# Phase selection in a columnar HfO₂ film: response to size, temperature, interfaces and doping

## Question

A HfO₂ film grown by atomic layer deposition (ALD) and then annealed is modelled as a layer of columnar grains, either all tetragonal (t) or all monoclinic (m). Start from one reference state and make each change separately:

- (a) the columns coarsen at fixed thickness;
- (b) more ALD cycles are run at fixed column diameter;
- (c) the columns become equiaxed at fixed volume;
- (d) the temperature rises at fixed geometry;
- (e) a cap replaces the top surface;
- (f) the tetragonal advantage in grain-boundary energy is halved;
- (g) dopant cycles are inserted.

For each change, predict by reasoning the sign and size of the shift in the phase balance. Then calculate the shift and name the stable phase.

## Premises

1. **Geometry.** Identical regular hexagonal prisms tile the film. Their diameter $D$ is measured across the flats. Their height $h$ is the film thickness.
2. **Growth.** $N$ cycles give $h=Nd$, with a constant growth per cycle $d$, no nucleation delay and no shrinkage on annealing. The thickness is treated as continuous.
3. **States.** The all-t and all-m films are compared at the same $D$, $h$, composition and temperature $T$. Both have the same volume per formula unit. Strain and edge energies are set to zero. "Stable" means the lower in free energy of these two states; the model contains no rates.
4. **Bulk.** The tetragonal phase pays a free energy per volume $g_v=g_0(1-T/T_0)$, positive for $T<T_0$. The enthalpy difference $g_0$ and the entropy difference $g_0/T_0$, both per volume, are constant.
5. **Faces.** The gain of an interface is its free energy per area in the m film minus that in the t film. The gains are $s_{\rm top}$ at the top, $s_{\rm bot}$ at the substrate and $b$ at a grain boundary. All are positive and independent of size and temperature.

## Criterion

A grain boundary belongs to two columns. Each column is therefore credited with a wall gain $s_w=b/2$.

The hexagon has side $D/\sqrt3$, perimeter $P=2\sqrt3\,D$ and area $A=\sqrt3\,D^2/2$, so $P/A=4/D$. This equals the ratio for a circle of diameter $D$. For one column,

$$G_m-G_t=Ph\,s_w+A\,(s_{\rm top}+s_{\rm bot})-Ah\,g_v .$$

Divide by the volume $Ah$ to define the **margin** $M$, with a wall term $W$ and an end term $E$:

$$M=W+E-g_v,\qquad W=\frac{4s_w}{D},\qquad E=\frac{s_{\rm top}+s_{\rm bot}}{h}. \tag{1}$$

The tetragonal film is stable for $M>0$. Give the column the same gain $s$ on all faces, that is $s_w=s_{\rm top}=s_{\rm bot}=s$ and hence $b=2s$. The condition becomes

$$s\left(\frac4D+\frac2h\right)>g_v . \tag{2}$$

Setting $M=0$ in (1) gives the critical diameter

$$D_c=\frac{4s_w}{g_v-E}\qquad (E<g_v). \tag{3}$$

Columns narrower than $D_c$ are tetragonal. For $E\ge g_v$ the end faces pay the whole penalty, and the film is tetragonal at every $D$.

**Response rules.** The differential of (1) is

$$dM=-W\,\frac{dD}{D}-E\,\frac{dh}{h}+\frac{4\,ds_w}{D}+\frac{ds_{\rm top}+ds_{\rm bot}}{h}-dg_v . \tag{4}$$

Logarithmic differentiation of (3) gives

$$\frac{\partial\ln D_c}{\partial\ln g_v}=-K,\qquad \frac{\partial\ln D_c}{\partial\ln h}=-(K-1),\qquad K=\frac{g_v}{g_v-E}>1 . \tag{5}$$

The predictions below use these first-order rules. The calculations use (1) and (3) in full.

## Reference state

The assumed parameters are $g_0$ = 400 MJ/m³, $T_0$ = 2000 K, $s$ = 0.25 J/m² on all faces, and $d$ = 0.1 nm per cycle. All numerical results belong to this model and are not measured properties of HfO₂.

The film has $N$ = 80 cycles, so $h$ = 8 nm. Its columns have $D$ = 6 nm, and the phases are compared at the annealing temperature $T$ = 1000 K. Then:

- wall term $W$ = 166.7 MJ/m³;
- end term $E$ = 62.5 MJ/m³;
- bulk penalty $g_v$ = 200.0 MJ/m³;
- margin $M$ = 29.2 MJ/m³, so the film is tetragonal;
- $D_c$ = 7.27 nm and $K$ = 1.45.

From here on, unprimed symbols denote reference values, primed symbols denote changed values, and $\Delta M=M'-M$.

## (a) Coarser columns

The diameter grows by the fraction $\delta$ = 25 %.

**Prediction.** There is less boundary per volume, so the margin falls. By (4), $\Delta M\approx-W\delta$ = -41.7 MJ/m³. This loss exceeds the reference margin and suggests a change of phase. Since $1/D$ is convex, the true loss is smaller than the estimate, and the calculation has to decide.

**Calculation.** With $D'=D(1+\delta)$,

$$\Delta M=-W\,\frac{\delta}{1+\delta}.$$

This is -33.3 MJ/m³ and leaves $M'$ = -4.2 MJ/m³. The monoclinic film is now stable. The critical diameter does not move, because (3) does not contain $D$. The film tolerates coarsening up to $D_c/D-1$ = 21.2 %.

## (b) More cycles

The cycle count grows by the same fraction $\delta$, to 100.

**Prediction.** The end gains are spread over more volume, so the margin falls: $\Delta M\approx-E\delta$ = -15.6 MJ/m³. The effect is weaker than in (a) by the factor $W/E=2h/D$ = 2.67. The estimated loss is less than the margin, and convexity makes the true loss smaller still. The film should stay tetragonal.

**Calculation.** $\Delta M=-E\delta/(1+\delta)$ = -12.5 MJ/m³, so $M'$ = 16.7 MJ/m³. The film is tetragonal, and $D_c$ falls to 6.67 nm, in the direction given by (5). At fixed $D$ the margin vanishes at

$$h_c=\frac{2s}{g_v-W}\qquad(W<g_v),$$

which is 15 nm, or 150 cycles.

If the diameter instead grows in proportion to the thickness, both lengths scale by one factor $\lambda$ and $M'=(W+E)/\lambda-g_v$. The margin then vanishes at $\lambda=(W+E)/g_v$, at a thickness of 9.17 nm. Under this premise the same 100 cycles give a monoclinic film.

## (c) Equiaxed columns of the same volume

The shape changes to $D'=h'$ with $D^2h$ fixed.

**Prediction.** Write $D'=De^{u}$ and $h'=he^{-2u}$. Equality requires $u=\tfrac13\ln(h/D)$ = 0.0959. The walls lose $Wu$ and the ends gain $2Eu$. Because $W/2E=h/D>1$, the loss wins, but the two partly cancel: $\Delta M\approx(2E-W)u$ = -4.0 MJ/m³.

**Calculation.** $D'=h'=(D^2h)^{1/3}$ = 6.60 nm gives $\Delta M$ = -2.0 MJ/m³. The film stays tetragonal.

The inequality of the arithmetic and geometric means gives

$$\frac2D+\frac2D+\frac2h\ \ge\ \frac{6}{(D^2h)^{1/3}},$$

with equality at $D=h$. At fixed volume and equal gains, the equiaxed shape thus has the smallest margin. A column with $(D^2h)^{1/3}<6s/g_v$ = 7.50 nm is tetragonal at every aspect ratio. The reference column meets this condition.

## (d) Higher temperature

The temperature rises by $\Delta T$ = 100 K.

**Prediction.** The tetragonal phase has the higher entropy by premise 4, so heating lowers its penalty. The margin rises at the rate $g_0/T_0$ = 0.200 MJ/(m³ K). By (5), $D_c$ rises by about $K\,\Delta T/(T_0-T)$ = 14.5 %.

**Calculation.** The margin is linear in $T$, so $\Delta M=g_0\Delta T/T_0$ = 20.0 MJ/m³. The critical diameter becomes 8.51 nm, a rise of 17.0 %.

If the hotter anneal also coarsens the columns by a fraction $\delta'$, the two effects compete. They cancel when $W\delta'/(1+\delta')=\Delta M$, that is at $\delta'=\Delta M/(W-\Delta M)$ = 13.6 %. With more coarsening than this, the hotter anneal lowers the margin.

Cooling reverses the sign. At the reference geometry the margin vanishes at

$$T_c=T_0\left(1-\frac{W+E}{g_0}\right),$$

which is 854 K. At $T_r$ = 300 K the margin is $M_r$ = -110.8 MJ/m³. A reference film that remains tetragonal on cooling to $T_r$ is therefore out of equilibrium.

## (e) A cap

A cap raises the top gain to an assumed $s_{\rm top}'$ = 0.4 J/m². The gains are now unequal, so (1) replaces (2).

**Prediction.** The margin rises by the added gain divided by the thickness. The effect is therefore larger in a thinner film. A cap that lowered the interface energies of both phases equally would leave the gain, and hence the margin, unchanged.

**Calculation.** $\Delta M=(s_{\rm top}'-s)/h$ = 18.8 MJ/m³, and $D_c$ rises to 8.42 nm. The condition $E\ge g_v$ holds up to the thickness $(s_{\rm top}+s_{\rm bot})/g_v$. The cap raises this limit, below which columns of any diameter are tetragonal, from 2.50 nm to 3.25 nm.

## (f) A smaller boundary gain

The boundary gain drops from $b=2s$ to $b=s$, so that $s_w=s/2$.

**Prediction.** Half the wall term is lost. That half exceeds the reference margin, so the film should turn monoclinic. By (3), $D_c$ is proportional to $s_w$ and halves.

**Calculation.** The criterion becomes $s(2/D+2/h)>g_v$. The shift is $\Delta M=-W/2$ = -83.3 MJ/m³, leaving $M'$ = -54.2 MJ/m³ and a critical diameter of 3.64 nm. The monoclinic film is stable.

From (1), $\partial M/\partial b=2/D$ and $\partial M/\partial s_{\rm top}=1/h$. In the reference film a change of boundary gain thus weighs $2h/D$ = 2.67 times as much as an equal change of top gain.

## (g) Dopant cycles

One cycle in every $n$ = 20 deposits a dopant oxide. Assume that every cycle adds the same thickness and the same number of cations, and that the anneal spreads the dopant uniformly. The dopant cation fraction is then $x=1/n$ = 5 %. Let the dopant leave the gains unchanged and lower the penalty to $g_v-kx$, with an assumed temperature-independent $k$ = 1000 MJ/m³.

**Prediction.** The margin rises by $kx$. The penalty falls by the fraction $kx/g_v$ = 25 %. The critical diameter responds more strongly, because the walls have to pay just the remainder $g_v-E$. By (5) it rises by about $Kkx/g_v$ = 36.4 %.

**Calculation.** $\Delta M=kx$ = 50.0 MJ/m³. From (3),

$$\frac{D_c'}{D_c}=\frac{1}{1-Kkx/g_v}.$$

The critical diameter becomes 11.4 nm, a rise of 57.1 %, which exceeds the first-order estimate. It diverges at $x=(g_v-E)/k$ = 13.8 %. This is below the fraction $g_v/k$ = 20 % at which the bulk penalty itself vanishes. To keep the reference columns stable in the tetragonal phase at $T_r$ requires $x>-M_r/k$ = 11.1 %.

## Comparison

Energies are in MJ/m³. Changes (d) to (g) enter (1) linearly, so their first-order and calculated shifts coincide.

| Change | First-order $\Delta M$ | Calculated $\Delta M$ | Margin | $D_c$ (nm) | Stable phase |
|---|---|---|---|---|---|
| Reference | 0 | 0 | 29.2 | 7.27 | t |
| (a) Coarser columns | -41.7 | -33.3 | -4.2 | 7.27 | m |
| (b) More cycles | -15.6 | -12.5 | 16.7 | 6.67 | t |
| (c) Equiaxed | -4.0 | -2.0 | 27.1 | 8.05 | t |
| (d) Hotter | 20.0 | 20.0 | 49.2 | 8.51 | t |
| (e) Cap | 18.8 | 18.8 | 47.9 | 8.42 | t |
| (f) Boundary gain halved | -83.3 | -83.3 | -54.2 | 3.64 | m |
| (g) Doped | 50.0 | 50.0 | 79.2 | 11.4 | t |

Shifts that act on different terms of (1) add. The coarsening (a) acts on $W$ and the cap (e) acts on $E$. Together they give a margin of 14.6 MJ/m³, so the cap makes the tetragonal phase stable again in the coarsened film.

The thickness $h$ is varied in the plot of the critical diameter (3), for the reference parameters and for each of the changes (d) to (g) alone; a film is tetragonal below its curve and monoclinic above it. Coarsening moves the reference film, at $h$ = 8 nm and $D$ = 6 nm, upward to the phase boundary at 7.27 nm, while more cycles move it to the right, where it meets the boundary at $h_c$ = 15 nm. Heating, the cap and doping raise the boundary, the cap mainly in thin films, whereas halving the boundary gain puts $D_c$ below the reference diameter over the whole range shown.

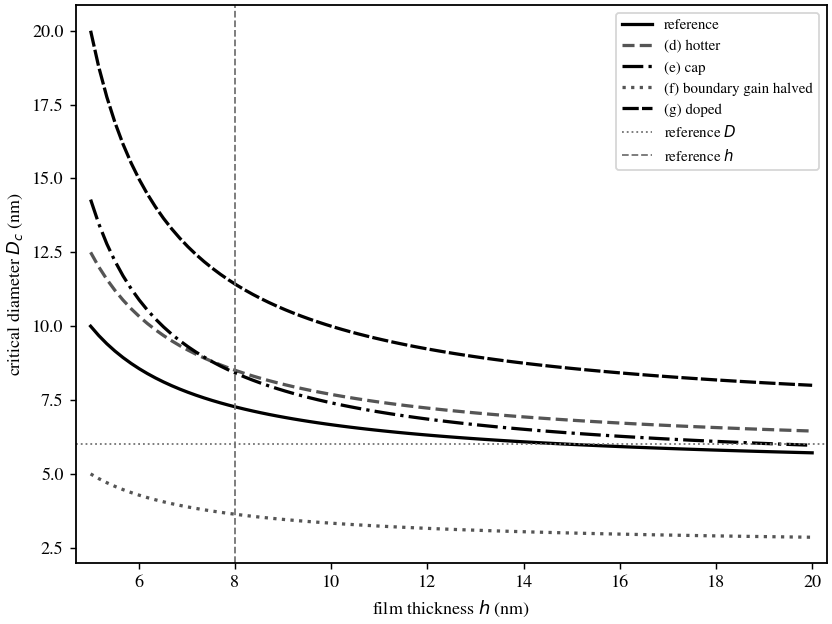

